\section*{Normal ordering the Hamiltonian when the reference is not a determinant}

\textbf{Question.} For a single determinant I normal-order an operator product by moving the quasiparticle annihilators to the right. The Hamiltonian then splits into the reference energy, a Fock operator and a two-body remainder. My reference, however, is $c_1|1\bar1\rangle+c_2|2\bar2\rangle$ on top of a closed core. I want to use it for singlet CH$_2$ and for SiH$_2$, the corresponding fragment of the process gas silane. Orbitals 1 and 2 are neither full nor empty. What do the braces of Mukherjee and Kutzelnigg mean for such a state? What becomes of the reference energy and the Fock matrix, and how large are the new terms?

\bigskip

\textbf{Answer.} The braces are defined by a Wick expansion whose contractions are fixed by requiring every normal-ordered product to have zero expectation value in the reference. The eight problems below derive the Hamiltonian in this form and evaluate it for your state.

Take a finite orthonormal set of spin orbitals, with $[a_p,a_q^\dagger]_+=\delta_{pq}$. Leaving out the constant nuclear repulsion, the Hamiltonian is
\begin{equation}\label{eq:H}
H=\sum_{pq}h_{pq}\,a_p^\dagger a_q+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,a_p^\dagger a_q^\dagger a_s a_r .
\end{equation}
Here $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$, and in the Coulomb integral $\langle pq|rs\rangle$ the first electron occupies $p$ and $r$. The antisymmetrized integral changes sign under $p\leftrightarrow q$ and under $r\leftrightarrow s$. The reference $\Psi$ is a normalized state with a definite electron number $N$, and $\langle X\rangle$ means $\langle\Psi|X|\Psi\rangle$. Its density matrices are
\begin{equation}
\gamma_{pq}=\langle a_p^\dagger a_q\rangle,\qquad
\Gamma^{pq}_{rs}=\langle a_p^\dagger a_q^\dagger a_s a_r\rangle .
\end{equation}

\subsection*{Problem 1. The missing Fermi vacuum}

Show that a fractionally occupied natural spin orbital cannot be expressed through quasiparticle operators whose annihilators destroy $\Psi$.

\textbf{Solution.} The matrix $\gamma$ is Hermitian, so we may choose natural spin orbitals, for which $\gamma_{pq}=n_p\delta_{pq}$. Consider a general linear combination $b=\sum_p(u_pa_p+v_pa_p^\dagger)$. Its two parts produce states with $N-1$ and $N+1$ electrons, which are orthogonal. Hence
\begin{equation}
\|b\Psi\|^2=\sum_p\left[\,|u_p|^2n_p+|v_p|^2(1-n_p)\right].
\end{equation}
For $n_p=0$ the operator $a_p$ destroys $\Psi$, and for $n_p=1$ the operator $a_p^\dagger$ does. For $0<n_p<1$, the condition $b\Psi=0$ forces $u_p=v_p=0$. Such an orbital appears in no annihilator of $\Psi$ and in no adjoint of one, so the rule of moving annihilators to the right is undefined for it.

\subsection*{Problem 2. The braces}

Adopt two rules. First, an operator product equals the same product in braces plus all terms in which one or more disjoint groups of its operators are replaced by numbers, called contractions. The remaining operators stay in braces, and each term carries the sign of the permutation that brings the groups together. Contractions are assigned to groups with equally many creators and annihilators. Second, every nonempty brace satisfies
\begin{equation}\label{eq:rule}
\langle\Psi|\{\cdots\}|\Psi\rangle=0 .
\end{equation}
Find the contractions of two and of four operators.

\textbf{Solution.} For two operators the first rule says that $a_p^\dagger a_q$ is $\{a_p^\dagger a_q\}$ plus a number. Taking the expectation value and using \eqref{eq:rule} identifies that number:
\begin{equation}\label{eq:one}
a_p^\dagger a_q=\{a_p^\dagger a_q\}+\gamma_{pq}.
\end{equation}
The product $a_p^\dagger a_q^\dagger a_sa_r$ contains four creator--annihilator pairs. The pair $(q,s)$ is already adjacent and $(p,r)$ needs two transpositions, so both enter with a plus sign. The pairs $(p,s)$ and $(q,r)$ need one transposition each and enter with a minus sign. There are also two ways of contracting two pairs, and one contraction of all four operators, which we call $\lambda^{pq}_{rs}$:
\begin{equation}\label{eq:two}
\begin{aligned}
a_p^\dagger a_q^\dagger a_sa_r={}&\{a_p^\dagger a_q^\dagger a_sa_r\}
+\gamma_{pr}\{a_q^\dagger a_s\}+\gamma_{qs}\{a_p^\dagger a_r\}\\
&-\gamma_{ps}\{a_q^\dagger a_r\}-\gamma_{qr}\{a_p^\dagger a_s\}\\
&+\gamma_{pr}\gamma_{qs}-\gamma_{ps}\gamma_{qr}+\lambda^{pq}_{rs}.
\end{aligned}
\end{equation}
The expectation value of the left side is $\Gamma^{pq}_{rs}$, and all five braces on the right average to zero. Therefore
\begin{equation}\label{eq:lam}
\lambda^{pq}_{rs}=\Gamma^{pq}_{rs}-\gamma_{pr}\gamma_{qs}+\gamma_{ps}\gamma_{qr}.
\end{equation}
This is the two-body cumulant. With it, equation \eqref{eq:two} defines the four-operator brace in terms of known quantities. The cumulant is antisymmetric in its upper and in its lower indices, and $(\lambda^{pq}_{rs})^*=\lambda^{rs}_{pq}$.

\subsection*{Problem 3. Where the cumulant vanishes}

Show that $\lambda$ vanishes if any index refers to a full or an empty natural spin orbital. Find its partial trace, and show that $\lambda=0$ is equivalent to $\Psi$ being a determinant.

\textbf{Solution.} If $e$ is empty, then $a_e\Psi=0$, and every term of \eqref{eq:lam} that carries the index $e$ is zero. If $i$ is full, then $a_i^\dagger\Psi=0$ and $\gamma_{ir}=\delta_{ir}$. Anticommuting $a_i^\dagger$ to the right until it meets $\Psi$ gives
\begin{equation}
\Gamma^{iq}_{rs}=\delta_{ir}\gamma_{qs}-\delta_{is}\gamma_{qr},
\end{equation}
which cancels the products in \eqref{eq:lam}. The symmetries of $\lambda$ extend this to the other index positions. The cumulant is thus confined to the fractionally occupied natural spin orbitals, which we call active.

For the trace, note that $\sum_qa_q^\dagger a_q$ counts $N-1$ electrons in $a_r\Psi$, so $\sum_q\Gamma^{pq}_{rq}=(N-1)\gamma_{pr}$. With $\sum_q\gamma_{qq}=N$ we obtain
\begin{equation}\label{eq:trace}
\sum_q\lambda^{pq}_{rq}=(N-1)\gamma_{pr}-N\gamma_{pr}+(\gamma^2)_{pr}=(\gamma^2-\gamma)_{pr}.
\end{equation}
If $\lambda=0$, then $n_p^2=n_p$, so every natural spin orbital is full or empty and $\Psi$ is a determinant. Conversely, a determinant has no active orbitals, so its cumulant vanishes.

\subsection*{Problem 4. The Hamiltonian}

Rewrite \eqref{eq:H} as a number plus normal-ordered one-body and two-body operators.

\textbf{Solution.} Insert \eqref{eq:one} and \eqref{eq:two}. The one-body part of $H$ gives $\sum h_{pq}\{a_p^\dagger a_q\}+\sum h_{pq}\gamma_{pq}$.

In the two-body part, the four singly contracted terms are equal after summation. Renaming $p\leftrightarrow q$, or $r\leftrightarrow s$, or both, turns each into the term with $\gamma_{qs}\{a_p^\dagger a_r\}$, and the sign changes of the integral remove the two minus signs. The resulting factor 4 cancels the prefactor $1/4$:
\begin{equation}
\sum_{pqrs}\langle pq\|rs\rangle\,\gamma_{qs}\{a_p^\dagger a_r\}
=\sum_{pqrs}\langle pr\|qs\rangle\,\gamma_{rs}\{a_p^\dagger a_q\}.
\end{equation}
The last step exchanges the names $q$ and $r$. In the same way the two doubly contracted terms are equal, and together they give $\frac12\sum\langle pr\|qs\rangle\gamma_{pq}\gamma_{rs}$. The cumulant and the four-operator brace keep the factor $1/4$. Collecting terms,
\begin{equation}\label{eq:HN}
H=E_0+\underbrace{\sum_{pq}f_{pq}\{a_p^\dagger a_q\}}_{F_N}
+\underbrace{\frac14\sum_{pqrs}\langle pq\|rs\rangle\{a_p^\dagger a_q^\dagger a_sa_r\}}_{V_N},
\end{equation}
with the generalized Fock matrix
\begin{equation}\label{eq:f}
f_{pq}=h_{pq}+\sum_{rs}\langle pr\|qs\rangle\,\gamma_{rs}
\end{equation}
and the constant $E_0=E_\gamma+E_\lambda$, where
\begin{equation}\label{eq:E0}
\begin{aligned}
E_\gamma&=\sum_{pq}h_{pq}\gamma_{pq}+\frac12\sum_{pqrs}\langle pr\|qs\rangle\,\gamma_{pq}\gamma_{rs},\\
E_\lambda&=\frac14\sum_{pqrs}\langle pq\|rs\rangle\,\lambda^{pq}_{rs}.
\end{aligned}
\end{equation}
Equation \eqref{eq:HN} is an operator identity for any normalized $\Psi$ of definite electron number, since no stationarity of orbitals or coefficients was used. By \eqref{eq:rule}, $E_0=\langle H\rangle$. For a determinant, Problem 3 gives $E_\lambda=0$, and \eqref{eq:f} becomes $h_{pq}+\sum_i\langle pi\|qi\rangle$ with $i$ running over the occupied spin orbitals. This recovers the splitting in your question.

\subsection*{Problem 5. The Fock matrix without braces}

Evaluate $\langle[[a_p,H],a_q^\dagger]_+\rangle$, and use it to characterize the division between $F_N$ and $V_N$.

\textbf{Solution.} The anticommutation relations and the antisymmetry of the integrals give
\begin{equation}
[a_p,H]=\sum_th_{pt}a_t+\frac12\sum_{rst}\langle pr\|ts\rangle\,a_r^\dagger a_sa_t .
\end{equation}
Next use $[a_r^\dagger a_sa_t,a_q^\dagger]_+=\delta_{tq}a_r^\dagger a_s-\delta_{sq}a_r^\dagger a_t$. Its two terms contribute equally, so
\begin{equation}\label{eq:comm}
\langle[[a_p,H],a_q^\dagger]_+\rangle=h_{pq}+\sum_{rs}\langle pr\|qs\rangle\gamma_{rs}=f_{pq}.
\end{equation}
Replacing $H$ by $F_N$ on the left also gives $f_{pq}$, and the constant $E_0$ gives zero. Hence $V_N$ contributes nothing to \eqref{eq:comm}.

Moving an operator $\sum g_{pq}\{a_p^\dagger a_q\}$ from $F_N$ to $V_N$ would leave both expectation values zero, so that condition alone does not fix the division. The modified remainder would, however, contribute $g_{pq}$ to \eqref{eq:comm}. The Wick form \eqref{eq:two} selects the division in which this contribution vanishes.

\subsection*{Problem 6. Cumulants of two configurations}

Let 1 and 2 be real spatial orbitals, with a bar marking spin down. Let $|\mathrm{core}\rangle$ be a closed-shell determinant of other orbitals. Find $\gamma$ and $\lambda$ for the singlet
\begin{equation}\label{eq:psi}
\Psi=c_1|1\bar1\rangle+c_2|2\bar2\rangle,\qquad
|k\bar k\rangle=a_k^\dagger a_{\bar k}^\dagger|\mathrm{core}\rangle,
\end{equation}
with real coefficients and $c_1^2+c_2^2=1$.

\textbf{Solution.} The two determinants differ in two spin orbitals, so no one-body operator connects them. Thus $\gamma$ is diagonal, with occupation 1 in the core and
\begin{equation}
n_1=n_{\bar1}=c_1^2,\qquad n_2=n_{\bar2}=c_2^2 .
\end{equation}
By Problem 3 it suffices to compute $\lambda$ for the four spin orbitals $1,\bar1,2,\bar2$. Removing a pair gives $a_{\bar k}a_k\Psi=c_k|\mathrm{core}\rangle$, whereas removing one electron from orbital 1 and one from orbital 2 gives zero. Therefore $\Gamma^{k\bar k}_{l\bar l}=c_kc_l$, and $\Gamma$ vanishes for mixed pairs.

Since $\gamma$ is diagonal, the products in \eqref{eq:lam} subtract $n_pn_q$ from each element $\Gamma^{pq}_{pq}$ with $p\ne q$ and leave elements between different pairs unchanged. Using $c_1^2-c_1^4=c_2^2-c_2^4=c_1^2c_2^2$, we find
\begin{equation}\label{eq:cum}
\begin{aligned}
\lambda^{1\bar1}_{1\bar1}=\lambda^{2\bar2}_{2\bar2}&=c_1^2c_2^2,\\
\lambda^{12}_{12}=\lambda^{\bar1\bar2}_{\bar1\bar2}=\lambda^{1\bar2}_{1\bar2}=\lambda^{\bar12}_{\bar12}&=-c_1^2c_2^2,\\
\lambda^{1\bar1}_{2\bar2}=\lambda^{2\bar2}_{1\bar1}&=c_1c_2 .
\end{aligned}
\end{equation}
All other elements follow by antisymmetry or vanish. For $p=r=1$ the trace is $c_1^2c_2^2-2c_1^2c_2^2=n_1^2-n_1$, in agreement with \eqref{eq:trace}.

The diagonal elements are covariances of occupation numbers: positive within one spatial orbital, whose two electrons are present together, and negative between the two orbitals. The last line of \eqref{eq:cum} describes the transfer of a pair. Normalization implies $|c_1c_2|\le1/2$, so each diagonal element is at most half as large in magnitude as the pair-transfer element.

\subsection*{Problem 7. Energy and Fock matrix of this reference}

Model CH$_2$ or SiH$_2$ by the state \eqref{eq:psi}. Assume that orbital 1 is even under reflection in the molecular plane, that orbital 2 is odd, and that each core orbital has a definite parity. Find the active block of $f$ and both parts of $E_0$.

\textbf{Solution.} Define the spatial integrals $U_{kl}=\langle kl|kl\rangle$ and $\kappa=\langle12|21\rangle$. For real orbitals $\kappa=\langle11|22\rangle$ as well. With $i,j$ running over core spin orbitals, set
\begin{equation}
E_c=\sum_ih_{ii}+\frac12\sum_{ij}\langle ij\|ij\rangle,\qquad
\tilde h_k=h_{kk}+\sum_i\langle ki\|ki\rangle .
\end{equation}
Spin integration gives $\langle k\bar k\|k\bar k\rangle=U_{kk}$ and $\langle1\bar1\|2\bar2\rangle=\kappa$. For a mixed pair, $\langle pq\|pq\rangle$ equals $U_{12}-\kappa$ if the spins are parallel and $U_{12}$ if they are opposite. Equation \eqref{eq:f} then yields, for either spin,
\begin{equation}\label{eq:fk}
\begin{aligned}
f_{11}&=\tilde h_1+n_1U_{11}+n_2(2U_{12}-\kappa),\\
f_{22}&=\tilde h_2+n_2U_{22}+n_1(2U_{12}-\kappa).
\end{aligned}
\end{equation}
The element $f_{12}$ vanishes because every integral in it is odd under the reflection.

For diagonal $\gamma$, the interaction part of $E_\gamma$ is the sum of $\langle pq\|pq\rangle n_pn_q$ over distinct pairs. In $E_\lambda$, the factor $1/4$ cancels when the sum is restricted to $p<q$ and $r<s$. The four mixed pairs have integrals adding up to $4U_{12}-2\kappa$, so
\begin{equation}\label{eq:parts}
\begin{aligned}
E_\gamma={}&E_c+2n_1\tilde h_1+2n_2\tilde h_2+n_1^2U_{11}+n_2^2U_{22}+n_1n_2(4U_{12}-2\kappa),\\
E_\lambda={}&c_1^2c_2^2\,(U_{11}+U_{22}-4U_{12}+2\kappa)+2c_1c_2\kappa .
\end{aligned}
\end{equation}
In the sum the mixed-pair terms cancel, and $n_k^2+n_1n_2=n_k$. This leaves
\begin{equation}\label{eq:CI}
E_0=c_1^2E_1+c_2^2E_2+2c_1c_2\kappa,\qquad E_k=E_c+2\tilde h_k+U_{kk}.
\end{equation}
The Slater--Condon rules give the same expression directly, because the two determinants have energies $E_1$ and $E_2$ and are coupled by $\kappa$.

The cumulant therefore removes from $E_\gamma$ a repulsion between orbitals 1 and 2, which are not occupied together in either determinant. It also carries the relative sign of the coefficients. Reversing $c_2$ leaves $\gamma$, $f$ and $E_\gamma$ unchanged, but shifts $E_0$ by $-4c_1c_2\kappa$.

\subsection*{Problem 8. Numbers for the singlet model}

Take the assumed model parameters $\tilde h_1=-28$ eV, $\tilde h_2=-24.5$ eV, $U_{11}=17$ eV, $U_{22}=15$ eV, $U_{12}=14$ eV and $\kappa=1$ eV, with $E_c$ as the zero of energy. The results belong to this model of a CH$_2$-type singlet and are not data for either molecule. Minimize $E_0$ at fixed orbitals, evaluate the cumulants and the pieces of \eqref{eq:HN}, and decide whether $F_N$ and $V_N$ annihilate $\Psi$.

\textbf{Solution.} Put $c_1=\cos\theta$, $c_2=-\sin\theta$, $\Delta=E_2-E_1$ and $R=\sqrt{\Delta^2+4\kappa^2}$. Equation \eqref{eq:CI} becomes
\begin{equation}
E_0=E_1+\tfrac12\Delta-\tfrac12(\Delta\cos2\theta+2\kappa\sin2\theta).
\end{equation}
The bracket has its maximum $R$ at $\cos2\theta=\Delta/R$ and $\sin2\theta=2\kappa/R$. At this point
\begin{equation}\label{eq:opt}
c_1c_2=-\frac{\kappa}{R},\qquad c_2^2=\frac12\Big(1-\frac\Delta R\Big),\qquad E_0=E_1+\frac{\Delta-R}{2}.
\end{equation}
The parameters give $\Delta=5$ eV and $R=5.385$ eV, hence $c_1=0.982$ and $c_2=-0.189$. The occupations per spin orbital are $n_1=0.9642$ and $n_2=0.0358$, and the two cumulant sizes in \eqref{eq:cum} are
\begin{equation}
c_1^2c_2^2=0.0345,\qquad c_1c_2=-0.186.
\end{equation}
The pair-transfer element is 5.39 times as large in magnitude as the diagonal ones. Equations \eqref{eq:fk} and \eqref{eq:parts} give
\begin{equation}
\begin{aligned}
f_{11}&=-10.64\ \mathrm{eV}, & f_{22}&=2.07\ \mathrm{eV},\\
E_\gamma&=-38.063\ \mathrm{eV}, & E_\lambda&=-1.130\ \mathrm{eV},\\
E_0&=-39.193\ \mathrm{eV}, & E_1&=-39.000\ \mathrm{eV}.
\end{aligned}
\end{equation}
The diagonal cumulants contribute $-0.759$ eV to $E_\lambda$, and pair transfer contributes $-0.371$ eV. The smaller elements supply the larger share, because they multiply a combination of integrals equal to $-22$ eV.

Mixing in the second determinant lowers the energy by 0.193 eV, which is less than $|E_\lambda|$. The reason is that the fractional occupations raise $E_\gamma$ above $E_1$ by 0.937 eV. Dropping the cumulant would therefore place this reference above the single determinant $|1\bar1\rangle$.

If $\tilde h_2$ is lowered until $\Delta=0$, equation \eqref{eq:opt} gives $c_1c_2=-1/2$ and $c_1^2c_2^2=1/4$, the largest magnitudes that normalization allows. The cumulant energy is then $-6.50$ eV, while the lowering relative to $E_1$ equals $\kappa$.

The rise $E_\gamma-E_1$ and the cumulant energy $E_\lambda$ roughly mirror each other, and both grow in magnitude as the two determinants approach degeneracy. The figure shows them and their sum $E_0-E_1$ for the optimized coefficients, with $\Delta$ varied through $\tilde h_2$ and all other parameters held at their assumed values. At $\Delta=0$ a rise of 5.50 eV offsets most of the cumulant energy, leaving only the lowering by $\kappa=1$ eV.

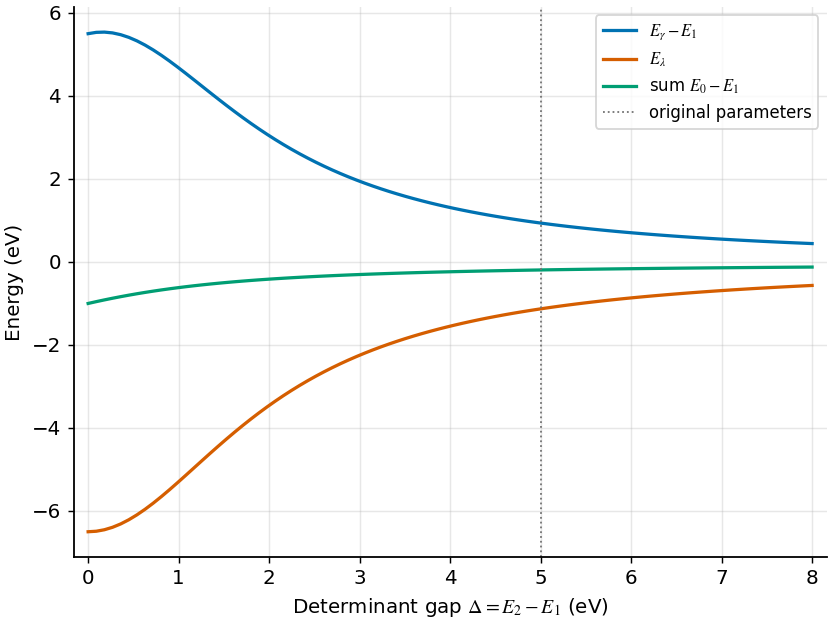

Finally, return to the original parameters and take the orthogonal combination $\Psi_\perp=-c_2|1\bar1\rangle+c_1|2\bar2\rangle$. By \eqref{eq:opt},
\begin{equation}
\langle\Psi_\perp|H|\Psi\rangle=c_1c_2\Delta+(c_1^2-c_2^2)\kappa=0 .
\end{equation}
The operator $F_N$ is diagonal in the two determinants, and its diagonal elements differ by $2(f_{22}-f_{11})$. Since the constant $E_0$ does not connect orthogonal states, equation \eqref{eq:HN} gives
\begin{equation}
\langle\Psi_\perp|F_N|\Psi\rangle=-\langle\Psi_\perp|V_N|\Psi\rangle=2c_1c_2(f_{22}-f_{11})=-4.72\ \mathrm{eV}.
\end{equation}
Both $F_N$ and $V_N$ have zero expectation value in the optimized singlet reference, yet neither annihilates it: each couples $\Psi$ to $\Psi_\perp$, and the two couplings cancel.